## The back-diffusion barrier of a showerhead hole

A showerhead joins a supply plenum to a reaction chamber through straight cylindrical holes. Consider one hole of radius $a$, cross-section $A=\pi a^2$ and length $L$. The coordinate $z$ runs along the flow, from the upstream end at $z=0$ to the exit at $z=L$. Carrier gas passes through the hole at the molar rate $Q>0$. A foreign precursor, fed to the chamber by another route, has the prescribed mole fraction $x_L$ in the exit plane and diffuses against this flow. We seek its mole fraction $x_0$ at the upstream end and call $\eta=x_0/x_L$ the attenuation factor, so that a small $\eta$ means a strong barrier.

The premises are these.

1. The gas is an ideal-gas continuum in a steady state at uniform temperature $T$. Its total molar concentration is $c=p/(RT)$, where $p$ is the pressure and $R$ the gas constant.
2. The foreign species is a trace, $x\ll1$, and leaves the flow unchanged. Its molar flux is $c\mathbf u\,x-cD\nabla x$, where $\mathbf u$ is the molar-average velocity and $D$ is the binary diffusion coefficient in the carrier. The gradient of mole fraction is thus taken as the sole driving force of diffusion.
3. Except in Problem 4 and its application, $x$ is taken to be uniform over each cross-section.

Let $v$ be the axial velocity averaged over the cross-section. Conservation of the carrier gives $cv=Q/A$ at every $z$. The mean flux of the foreign species, counted positive towards the chamber, is then

$$N=\frac{Q}{A}\,x-cD\,\frac{dx}{dz}. \tag{1}$$

### Problem 1. The exponential barrier

Take $p$, and hence $c$, $v$ and $D$, to be uniform along the hole. The foreign species is consumed neither in the hole nor in the plenum, and none of it passes through the supply line of the plenum. Find $x(z)$ and $\eta$.

**Solution.** With no consumption in the hole, the steady balance is $dN/dz=0$. The plenum can neither accumulate nor lose the species, so $N(0)=0$, and therefore $N=0$ along the whole hole. Outward convection and inward diffusion cancel in each cross-section, and Eq. (1) becomes

$$\frac{dx}{dz}=\frac{v}{D}\,x .$$

Integrating back from the exit gives

$$x(z)=x_L\exp\!\left[-\frac{v(L-z)}{D}\right]. \tag{2}$$

The mole fraction falls by a factor $e$ over each penetration depth $\delta=D/v$. At the upstream end,

$$\eta=e^{-\mathrm{Pe}},\qquad \mathrm{Pe}=\frac{vL}{D}=\frac{L}{\delta}. \tag{3}$$

The Péclet number $\mathrm{Pe}$ is the ratio of the diffusion time $L^2/D$ to the transit time $L/v$. Each added length $\delta\ln10$ lowers $x_0$ tenfold, and doubling either $v$ or $L$ squares $\eta$.

### Problem 2. Independence of pressure

By the Chapman–Enskog theory of dilute gases, $D$ is inversely proportional to $p$ at fixed temperature. Represent its temperature dependence by a power law about a reference state $(p_r,T_r)$:

$$D=D_r\,\frac{p_r}{p}\left(\frac{T}{T_r}\right)^{n}. \tag{4}$$

(a) Express $\mathrm{Pe}$ through the molar flow. (b) Show that the result survives when the pressure falls along the hole. (c) Find the ratio of the partial pressures of the foreign species at the two ends. For this part take the flow to be locally of Hagen–Poiseuille form, that is, laminar, fully developed, without inertia and without slip, with a viscosity $\mu$ independent of pressure.

**Solution.** (a) The product of concentration and diffusion coefficient,

$$\Gamma\equiv cD=\frac{p_rD_r}{RT_r}\left(\frac{T}{T_r}\right)^{n-1}, \tag{5}$$

contains no $p$. The mean speed is $v=QRT/(pA)$, and so

$$\mathrm{Pe}=\frac{(cv)L}{cD}=\frac{QL}{\pi a^2\,\Gamma},\qquad \eta=\exp\!\left(-\frac{QL}{\pi a^2\,\Gamma}\right). \tag{6}$$

At fixed $Q$ and $T$, lowering the pressure raises $v$ and $D$ by the same factor and leaves the barrier unchanged. If $v$ is held fixed instead, $Q$ and $\mathrm{Pe}$ are both proportional to $p$. At fixed $Q$ the temperature enters as $\mathrm{Pe}\propto T^{1-n}$, so heating weakens the barrier when $n>1$.

(b) The argument for $N=0$ made no use of the pressure. Equation (1) then reads $dx/dz=Qx/(A\Gamma)$, and its coefficient is constant whatever the function $p(z)$. Equations (2), (3) and (6) therefore hold with $\delta=A\Gamma/Q$, provided that $v$ and $D$ are evaluated at the same cross-section.

(c) The local Hagen–Poiseuille law is

$$\frac{dp}{dz}=-\frac{8\mu v}{a^2}=-\frac{8\mu RT\,Q}{\pi a^4\,p}.$$

Multiplying by $2p$ and integrating from the plenum pressure $p_0$ to the exit pressure $p_L$ gives

$$p_0^2-p_L^2=\frac{16\mu RT\,QL}{\pi a^4}. \tag{7}$$

The partial pressure of the foreign species is $xp$, so the required ratio is

$$\frac{x_0p_0}{x_Lp_L}=e^{-\mathrm{Pe}}\sqrt{1+\frac{16\mu RT\,QL}{\pi a^4p_L^2}}. \tag{8}$$

The pressure-independent quantity is thus the ratio of mole fractions. The ratio of partial pressures, which equals that of concentrations, carries the additional factor $p_0/p_L$, and this factor tends to one as $p_L$ grows.

### Problem 3. A species that is consumed

Now let the foreign species react with the precursor that the hole delivers. It is consumed in the hole at an arbitrary rate $s(z)\ge0$ per unit volume, with wall losses included in $s$, and the plenum takes it up at the molar rate $W\ge0$. Find upper bounds on $x_0$ and $W$ that contain no rate constant.

**Solution.** The balances are $dN/dz=-s$ and $N(0)=-W/A$. Since $N$ cannot increase with $z$,

$$-N(z)\ge \frac{W}{A}$$

throughout the hole. With the integrating factor $e^{-z/\delta}$, Eq. (1) takes the form

$$\frac{d}{dz}\left(x\,e^{-z/\delta}\right)=-\frac{N}{\Gamma}\,e^{-z/\delta}.$$

Integrate from $0$ to $L$, insert the inequality and use $\delta/(A\Gamma)=1/Q$:

$$x_Le^{-\mathrm{Pe}}-x_0=\frac1\Gamma\int_0^L(-N)\,e^{-z/\delta}\,dz\;\ge\;\frac{W}{Q}\left(1-e^{-\mathrm{Pe}}\right).$$

Both $x_0$ and $W$ are non-negative, so each can be bounded by dropping the other:

$$x_0\le x_Le^{-\mathrm{Pe}},\qquad W\le W_{\max}=\frac{Q\,x_L}{e^{\mathrm{Pe}}-1}. \tag{9}$$

At a given $x_L$, consumption cannot raise $x_0$ above the value of Problem 1. The second bound is reached when the hole is inert, $s=0$, and the plenum is a perfect sink, $x_0=0$. The profile in that case is

$$x(z)=x_L\,\frac{e^{z/\delta}-1}{e^{\mathrm{Pe}}-1},$$

as substitution in Eq. (1) confirms. In the limit $Q\to0$ the leak $W_{\max}$ becomes the purely diffusive rate $W_0=A\Gamma x_L/L$. The flow therefore reduces the leak into an absorbing plenum by the factor

$$\frac{W_{\max}}{W_0}=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}. \tag{10}$$

At fixed $Q$, $T$ and $x_L$, both bounds in Eq. (9) are independent of pressure.

### Problem 4. The parabolic velocity profile

Drop premise 3 and return to a species that is not consumed. With $\rho=r/a$, where $r$ is the distance from the axis, the carrier has the axial molar flux $cu=2(Q/A)(1-\rho^2)$ and no radial flux. Seek a solution $x=\varphi(\rho)\,e^{kz}$ with $\varphi>0$ and $k>0$, and take the composition in the two end planes to have this radial shape. Show that $k<v/D$, and find the leading correction to Eq. (3).

**Solution.** The species balance is

$$2\,\frac{Q}{A}(1-\rho^2)\,\frac{\partial x}{\partial z}=\Gamma\left[\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial x}{\partial r}\right)+\frac{\partial^2x}{\partial z^2}\right].$$

For the proposed solution, the net flow of the species through a cross-section is proportional to $e^{kz}$. Conservation requires it to be independent of $z$, so it vanishes, in agreement with the plenum condition of Problem 1.

Introduce $\kappa=ka$ and the radial Péclet number

$$P=\frac{va}{D}=\frac{Q}{\pi a\Gamma}=\mathrm{Pe}\,\frac aL .$$

Regularity on the axis and an impermeable wall give the problem

$$-\frac1\rho\left(\rho\varphi'\right)'+2P\kappa\,(1-\rho^2)\,\varphi=\kappa^2\varphi,\qquad \varphi'(0)=\varphi'(1)=0. \tag{11}$$

Put $g=P\kappa$, and write the section average as $\langle f\rangle=2\int_0^1f\rho\,d\rho$. A positive eigenfunction belongs to the lowest eigenvalue $\Lambda(g)$ of the operator on the left, so $\kappa$ solves $\kappa^2=\Lambda(P\kappa)$. By Rayleigh's principle,

$$\Lambda(g)=\min_\varphi\frac{\left\langle\varphi'^2+2g(1-\rho^2)\varphi^2\right\rangle}{\langle\varphi^2\rangle}. \tag{12}$$

A constant trial function gives the value $g$, because $\langle2(1-\rho^2)\rangle=1$. A constant is not an eigenfunction for $g>0$, and so $\Lambda(g)<g$. Hence $\kappa^2<P\kappa$, which is $k<v/D$: at the same mean speed, the parabolic flow is a weaker barrier than Eq. (3) describes.

For small $g$, write $\varphi=1+g\varphi_1+O(g^2)$ and $\Lambda=g+O(g^2)$. The terms of first order give

$$\frac1\rho\left(\rho\varphi_1'\right)'=1-2\rho^2,\qquad \varphi_1=\frac{\rho^2}{4}-\frac{\rho^4}{8},$$

where $\varphi_1$ satisfies both boundary conditions and its additive constant is fixed by $\varphi(0)=1$. Averaging the eigenvalue equation over the section removes the derivative term and leaves

$$(\Lambda-g)\langle\varphi\rangle=g\left\langle(1-2\rho^2)\varphi\right\rangle .$$

Since $\langle1-2\rho^2\rangle=0$ and $\langle(1-2\rho^2)\varphi_1\rangle=-1/48$, we obtain $\Lambda=g-g^2/48+O(g^3)$. The condition on $\kappa$ becomes $\kappa^2=P\kappa-P^2\kappa^2/48+O(P^6)$. The ratio of the section averages of $x$ at the two ends is $\eta_{\mathrm{par}}=e^{-kL}$, with

$$kL=\frac{\mathrm{Pe}}{1+P^2/48}\left[1+O(P^4)\right]. \tag{13}$$

To leading order the exponent is lowered by $\mathrm{Pe}\,P^2/48$. Equation (3) is thus recovered when $P\ll1$ and $\mathrm{Pe}\,P^2\ll48$, which at given $\mathrm{Pe}$ is the limit of a slender hole. Equation (11) has the single parameter $P$, and $P$ contains no pressure. The factor $\eta_{\mathrm{par}}$ is therefore independent of pressure at fixed $Q$ and $T$ for any value of $P$.

### Problem 5. Unequal holes on one plenum

Return to premise 3. Several holes of different sizes connect the same plenum to the same chamber, and each obeys Eq. (7). How does $\mathrm{Pe}$ vary from hole to hole? Among inert holes of equal length with $\mathrm{Pe}\ge2$, all exposed to the same $x_L$, which leaks most into an absorbing plenum?

**Solution.** The holes share $p_0$ and $p_L$, so Eq. (7) distributes the flow as $Q\propto a^4/L$. Eliminating $QL$ between Eqs. (6) and (7) gives

$$\mathrm{Pe}=\frac{a^2\left(p_0^2-p_L^2\right)}{16\mu RT\,\Gamma}. \tag{14}$$

The length has cancelled: a longer hole draws proportionally less gas and has the same Péclet number. The exponent grows as $a^2$ at a common pressure difference, whereas by Eq. (6) it falls as $a^{-2}$ at a prescribed flow per hole.

For equal lengths, $Q\propto a^4\propto\mathrm{Pe}^2$, and Eq. (9) gives

$$W_{\max}\propto\frac{\mathrm{Pe}^2}{e^{\mathrm{Pe}}-1},\qquad \frac{d\ln W_{\max}}{d\,\mathrm{Pe}}=\frac{2}{\mathrm{Pe}}-\frac{1}{1-e^{-\mathrm{Pe}}}. \tag{15}$$

For $\mathrm{Pe}\ge2$ the first term of the derivative is at most one and the subtracted term exceeds one, so the derivative is negative. The narrowest hole has the smallest $\mathrm{Pe}$ and admits the largest leak, although it has the smallest area.

### Problem 6. Water vapour at a trimethylaluminium hole

A model showerhead at $T=$ 450 K has holes of radius 0.4 mm and length 6 mm. Each carries 1.5 × 10⁻⁶ mol/s of nitrogen containing a trace of trimethylaluminium (TMA). Water vapour has the mole fraction $x_L=$ 0.01 at the exits, and the TMA may consume it at an unspecified rate. For water in the carrier, use Eq. (4) with the assumed values $D_r=$ 0.25 cm²/s at 300 K and 10⁵ Pa, and $n=$ 1.75. The viscosity is assumed to be 2.5 × 10⁻⁵ Pa s. All results below belong to this model.

(a) Find the attenuation without consumption at exit pressures of 1000, 3000 and 10000 Pa. Compare the bore with the free path, defined here as $\ell=3D/\bar u$, where $\bar u=\sqrt{8k_BT/(\pi m)}$ is the mean thermal speed and $m=$ 18 amu is the mass of a water molecule.

(b) Bound the water content at the upstream end and the leak into the plenum.

(c) Correct the attenuation for the parabolic profile, and find the length that gives an attenuation factor of 10⁻⁸ at the same flow.

(d) With premise 3, find the effect of narrowing one hole to 0.9 of its radius at unchanged $p_0$ and $p_L$, and the effect of cutting the flow in all holes to one quarter.

**Solution.** (a) Equation (5) gives $\Gamma=$ 0.00136 mol/(m s). The penetration depth $\delta=A\Gamma/Q$ is 0.455 mm, so that $\mathrm{Pe}=$ 13.18 and $\eta=$ 1.89 × 10⁻⁶. The table lists $v$ and $D$ at the exit, the Péclet number formed from them, and the results of Eqs. (7) and (8).

| $p_L$ (Pa) | $v$ (m/s) | $D$ (cm²/s) | $vL/D$ | $p_0/p_L$ | $x_0p_0/(x_Lp_L)$ |
|---|---|---|---|---|---|
| 1000 | 11.2 | 50.8 | 13.18 | 1.0805 | 2.04 × 10⁻⁶ |
| 3000 | 3.72 | 16.9 | 13.18 | 1.0093 | 1.91 × 10⁻⁶ |
| 10000 | 1.12 | 5.08 | 13.18 | 1.0008 | 1.89 × 10⁻⁶ |

The speed and the diffusion coefficient fall together, and the Péclet number is the same in all three rows. The free path is longest at the lowest exit pressure, where $\ell=$ 0.0210 mm and $\ell/(2a)=$ 0.026. It is less than a tenth of the bore, which is consistent with the continuum premise.

(b) By Eq. (9), whatever the rate of the reaction with TMA, the mole fraction of water at the upstream end is at most 1.89 × 10⁻⁸, and the leak into the plenum is at most 2.83 × 10⁻¹⁴ mol/s per hole. Without flow, an inert hole would pass $W_0=$ 1.14 × 10⁻⁹ mol/s to an absorbing plenum. The ratio of the two rates, Eq. (10), is 2.49 × 10⁻⁵.

(c) The radial Péclet number is $P=$ 0.879. Equation (13) without its remainder gives $kL=$ 12.971. Minimising the quotient (12) over polynomials of degree four in $\rho^2$ and solving $\kappa^2=\Lambda(P\kappa)$ numerically gives 12.974, and the two values agree to better than one part in a thousand. With the first of them, $\eta_{\mathrm{par}}=$ 2.33 × 10⁻⁶, which is 1.23 times the value for uniform cross-sections.

Since $P$ does not depend on $L$ at fixed $Q$, the length needed for a prescribed factor $\eta_*$ follows directly from Eq. (13):

$$L_*=\delta\left(1+\frac{P^2}{48}\right)\ln\frac1{\eta_*}.$$

For $\eta_*=$ 10⁻⁸ this is 8.52 mm, at each of the three pressures. At the lowest exit pressure, Eq. (7) requires the plenum pressure to rise from 1080 Pa to 1113 Pa to drive the same flow through the longer holes.

(d) By Eq. (14) the narrowed hole has $\mathrm{Pe}=$ 10.68. It carries 0.656 of the flow of a full-sized hole, and by Eq. (15) its leak $W_{\max}$ is 8.0 times as large.

Cutting the flow in all holes to one quarter lowers the Péclet number to 3.30 and replaces $\eta$ by $\eta^{1/4}=$ 0.0371. The upper bound on the mole fraction of water at the upstream end of a TMA hole then rises from 1.89 × 10⁻⁸ to 3.71 × 10⁻⁴. By Eq. (6), a change of chamber pressure cannot restore the barrier within these premises. At the reduced flow and the same temperature, restoring it requires a fourfold increase of $L/a^2$.

Which size of hole leaks most? The plot shows $W_{\max}$ against the radius of one hole at fixed $L$, $T$ and $x_L$, with $p_0$ and $p_L$ held at the values that drive 1.5 × 10⁻⁶ mol/s, or one quarter of this, through a full-sized hole of radius 0.4 mm. A very narrow hole carries so little gas that its leak follows the diffusive rate $W_0$, but the leak peaks at a radius of 0.14 mm at the full flow, or twice that radius at the reduced flow, and then falls as the barrier grows with $\mathrm{Pe}\propto a^2$.

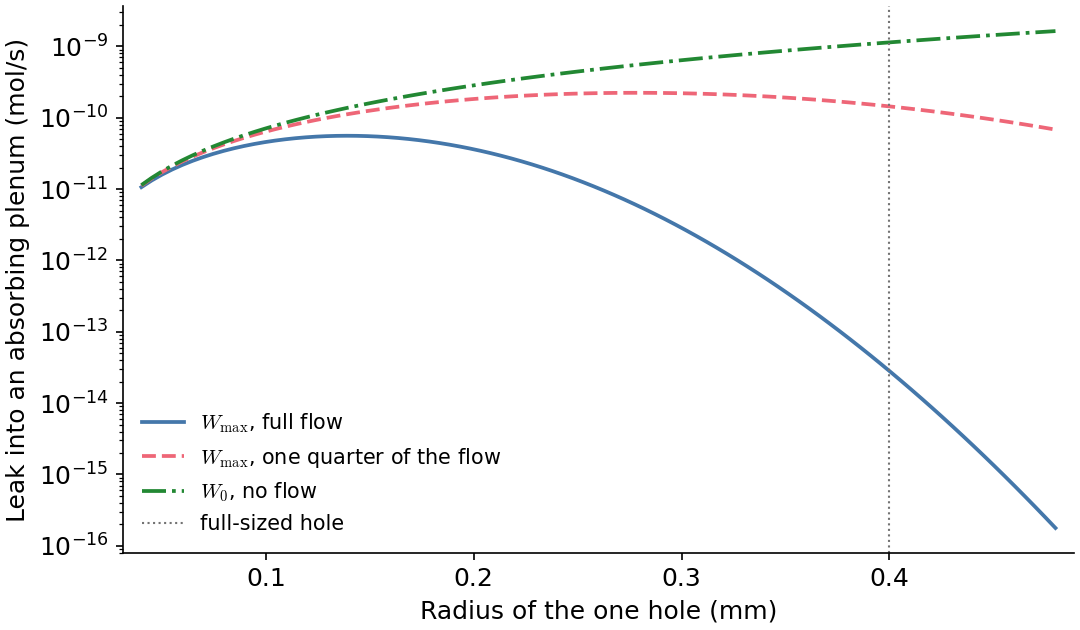

